## Excess electrostatic energy of a polar slab: α-Al₂O₃ cut in two ways

### The model and its conventions

Along the $c$ axis, α-Al₂O₃ is treated as a stack of flat planes in the order Al, O₃, Al, Al, O₃, Al, and so on. The hexagonal cell of height $c$ holds six formula units, one above the other, so the repeat length of the plane charges is $L=c/6$. One surface cell has the area $A=\sqrt3\,a^2/2$. The compiled lattice constants are $a=$ 4.7589 Å and $c=$ 12.991 Å (F. Lallet 2009), which give $A=$ 19.6 Å$^2$ and $L=$ 2.17 Å.

The planes are modelled as laterally uniform, rigid and unpolarisable sheets. The ions carry assumed formal charges of +3 $e$ for Al and $-2e$ for O. With one Al or three O per surface cell, an Al plane has the charge density $+s$ and an O₃ plane has $-2s$, where

$$s=\frac{3e}{A}$$

equals 2.45 C/m$^2$. The spacing between an O₃ plane and either neighbouring Al plane is $d_1$, assumed to be 0.84 Å. The spacing between adjacent Al planes is then $d_2=L-2d_1=$ 0.485 Å.

A slab consists of $N$ complete repeat units. It is neutral, and no external field acts on it, so the field vanishes on both sides. Two cuts are compared:

- **Al–O₃–Al**, with an Al plane at each face;
- **O₃–Al–Al**, with an O₃ plane at the lower face and an Al plane at the upper face.

Both slabs contain the same planes in the same numbers. The coordinate $z$ increases upwards, $E$ is the component of the field along $z$, and the potential obeys $d\phi/dz=-E$. All energies are per cross-sectional area of the slab. The excess energy is the energy of the slab minus that of $N$ units of bulk, and it belongs to both faces together. The bulk reference is the infinite crystal with zero mean field, that is, with a periodic potential.

The task is to find how the excess energy of the O₃–Al–Al slab grows with $N$.

### An attempt that is wrong

> **Warning: this attempt contains an error, and its answer is wrong.**
>
> Start below the O₃ face, where $E=0$. Gauss's law changes $E$ by the sheet density divided by $\varepsilon_0$ at each plane. Within one unit the field is therefore
>
> $$E=-\frac{2s}{\varepsilon_0}\ \text{over } d_1,\qquad E=-\frac{s}{\varepsilon_0}\ \text{over } d_2,\qquad E=0\ \text{over } d_1 .$$
>
> The field energy of one unit is
>
> $$w_{\rm field}=\frac{\varepsilon_0}{2}\int_0^L E^2\,dz=\frac{s^2(4d_1+d_2)}{2\varepsilon_0}.$$
>
> The bulk has no mean field, so its field energy is zero, and the whole field energy of the slab is excess:
>
> $$W_{\rm exc}=N\,w_{\rm field}=\frac{N s^2(4d_1+d_2)}{2\varepsilon_0}.\qquad\text{(wrong)}$$
>
> For $N=$ 10 this gives 1300 J/m$^2$.

### The symptom

Apply the same reasoning to the Al–O₃–Al slab. Its field in one unit is $+s/\varepsilon_0$ over the first $d_1$, $-s/\varepsilon_0$ over the second $d_1$, and zero over $d_2$. The two contributions to the potential cancel, so there is no potential difference across the slab. Yet the attempt would assign it the excess energy

$$N\,\frac{\varepsilon_0}{2}\left(\frac{s}{\varepsilon_0}\right)^2 2d_1=\frac{N s^2 d_1}{\varepsilon_0},$$

which is 570 J/m$^2$ for $N=$ 10 and grows without limit as units are added.

This cannot be a surface excess. The field in each unit of this slab has zero mean and satisfies Gauss's law at the same planes as in the bulk. These two conditions fix the field, so it coincides with the bulk field. Each added unit then brings exactly the bulk energy of one unit, and the excess cannot grow with $N$.

### The faulty line

The error is in the sentence "The bulk has no mean field, so its field energy is zero." A field can average to zero while its square does not. Between the charged planes of the bulk there are fields of alternating sign, and their energy must be subtracted from that of the slab.

### The mended derivation

Consider any neutral repeat unit of length $L$ with planar charge density $\rho(z)$ and normal dipole moment per area

$$\mu=\int_0^L z\,\rho(z)\,dz .$$

Because the unit is neutral, $\mu$ does not depend on the origin of $z$. Let the unit extend from just below its first plane to just below the first plane of the next unit. In the slab, $E$ vanishes at both of these limits. Integration by parts with $dE/dz=\rho/\varepsilon_0$ gives

$$\int_0^L E\,dz=\big[zE\big]_0^L-\frac{1}{\varepsilon_0}\int_0^L z\rho\,dz=-\frac{\mu}{\varepsilon_0}.$$

The mean field is thus $\bar E=-\mu/(\varepsilon_0L)$, and the potential rises by $N\mu/\varepsilon_0$ across the slab.

Now write $E(z)=\bar E+f(z)$, where $f$ has zero mean. A constant field does not affect Gauss's law, so $f$ is the field of the same planes in the bulk with zero mean field. The cross term in $E^2$ integrates to zero, which leaves

$$\frac{\varepsilon_0}{2}\int_0^L E^2\,dz=\frac{\varepsilon_0L\bar E^2}{2}+\frac{\varepsilon_0}{2}\int_0^L f^2\,dz .$$

The last term is the bulk energy of one unit. Subtracting it for all $N$ units gives

$$\boxed{W_{\rm exc}=\frac{N\mu^2}{2\varepsilon_0L}}$$

For slabs built from complete units, this remains bounded as $N\to\infty$ if and only if $\mu=0$. In Tasker's classification, type 1 has neutral planes and type 2 has charged planes in a repeat unit without a normal dipole, so both have $\mu=0$. Type 3 has charged planes and $\mu\neq0$, and its excess energy diverges linearly with $N$.

**Two planes per unit.** Let planes of density $+\sigma$ and $-\sigma$ be separated by $R_1$ inside a bilayer, and let $R_2$ be the gap between bilayers. Then $|\mu|=\sigma R_1$ and $L=R_1+R_2$. The potential difference has the magnitude $N\sigma R_1/\varepsilon_0$, and

$$W_{\rm exc}=\frac{N\sigma^2R_1^2}{2\varepsilon_0(R_1+R_2)}.$$

The whole field energy is $N\sigma^2R_1/(2\varepsilon_0)$. The difference between the two, $N\sigma^2R_1R_2/[2\varepsilon_0(R_1+R_2)]$, is the bulk energy.

**The O₃–Al–Al cut.** With the origin at the O₃ plane, the two Al planes lie at $d_1$ and $d_1+d_2$. Hence

$$\mu=s\,d_1+s\,(d_1+d_2)=sL,\qquad W_{\rm exc}=\frac{N s^2L}{2\varepsilon_0}.$$

The spacing $d_1$ has dropped out. The mean field is $-s/\varepsilon_0$, so the bulk field is $-s/\varepsilon_0$, $0$ and $+s/\varepsilon_0$ over the three gaps. Its energy per unit is $s^2d_1/\varepsilon_0$. Subtracting this from $w_{\rm field}$ gives $s^2(2d_1+d_2)/(2\varepsilon_0)=s^2L/(2\varepsilon_0)$, as required.

**The Al–O₃–Al cut.** The unit is symmetric about its O₃ plane, so $\mu=0$ and $W_{\rm exc}=0$ in the sheet model. The same crystal thus gives a slab of type 2 or a slab with the diverging energy of type 3, according to the repeat unit with which it is terminated.

The plot below shows the potential through four repeat units of each slab, measured from its lower face, for the compiled lattice constants, the formal charges and $d_1=$ 0.84 Å. In the O₃–Al–Al slab it climbs by 59.9 V per unit, and the bulk field adds a periodic variation to the straight line of the mean field. In the Al–O₃–Al slab it dips by 23.2 V at each O₃ plane and returns to zero within every unit.

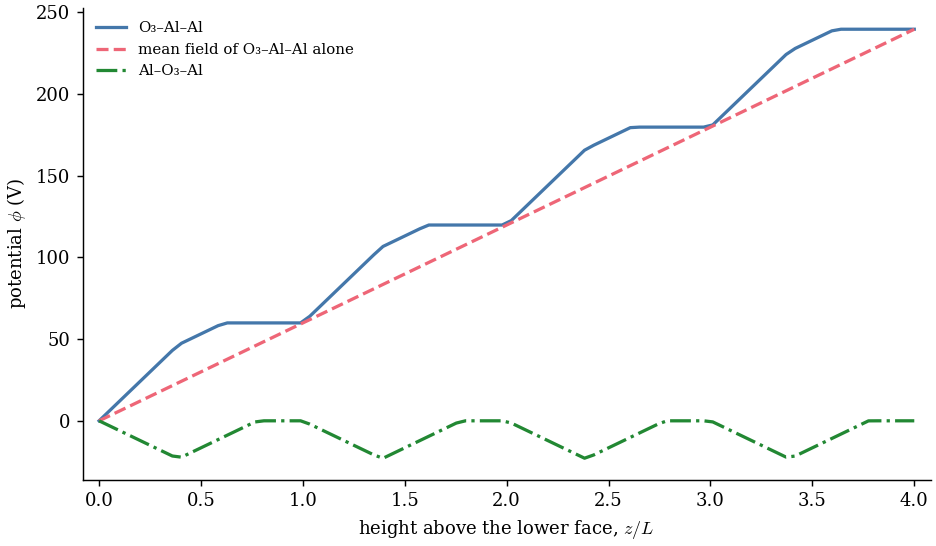

### An independent check: moving one plane

Take the uppermost Al plane of the O₃–Al–Al slab and place it at a distance $d_1$ below the lower O₃ face. The result is the Al–O₃–Al slab. The plane has moved by exactly $NL$.

Carry out the transfer in small portions of charge. Once a density $q$ has been moved, the field between the old and new positions has increased by $q/\varepsilon_0$. The potential difference between these positions has therefore fallen from $NsL/\varepsilon_0$ to $NL(s-q)/\varepsilon_0$. The energy released is

$$\int_0^s\frac{NL(s-q)}{\varepsilon_0}\,dq=\frac{N s^2L}{2\varepsilon_0}.$$

Since both slabs have the same bulk reference, this is the difference of their excess energies. It agrees with the boxed result and requires no separate value of the bulk energy.

### The size of the error

The energies per repeat unit in the model are:

| Quantity | Al–O₃–Al | O₃–Al–Al |
|---|---:|---:|
| Potential rise (V) | 0 | 59.9 |
| Whole field energy (J/m²) | 57.0 | 130 |
| Bulk field energy (J/m²) | 57.0 | 57.0 |
| Excess energy (J/m²) | 0 | 73.4 |

For the O₃–Al–Al slab with $N=$ 10, the correct excess is 734 J/m$^2$, whereas the wrong attempt gave 1300 J/m$^2$. The potential rise across this slab is 599 V. Per surface cell and repeat unit, the correct excess is 89.9 eV, equal to half the Al plane charge $3e$ times the potential rise per unit.

The attempt overstates the excess by the factor

$$\frac{4d_1+d_2}{2d_1+d_2}=1+\frac{2d_1}{L},$$

which is 1.78, an error of 77.6 percent. The factor does not depend on $N$, so a thicker slab does not reduce the relative error. Since $d_1$ and $d_2$ are both positive, $0<2d_1<L$, and the factor lies between 1 and 2 for any such spacings. For the two-plane stack the corresponding factor is $1+R_2/R_1$, which equals 2 when the planes are equally spaced.

For the O₃–Al–Al cut the slip preserves the linear growth and changes its coefficient. For the Al–O₃–Al cut it creates a divergence where the excess is zero.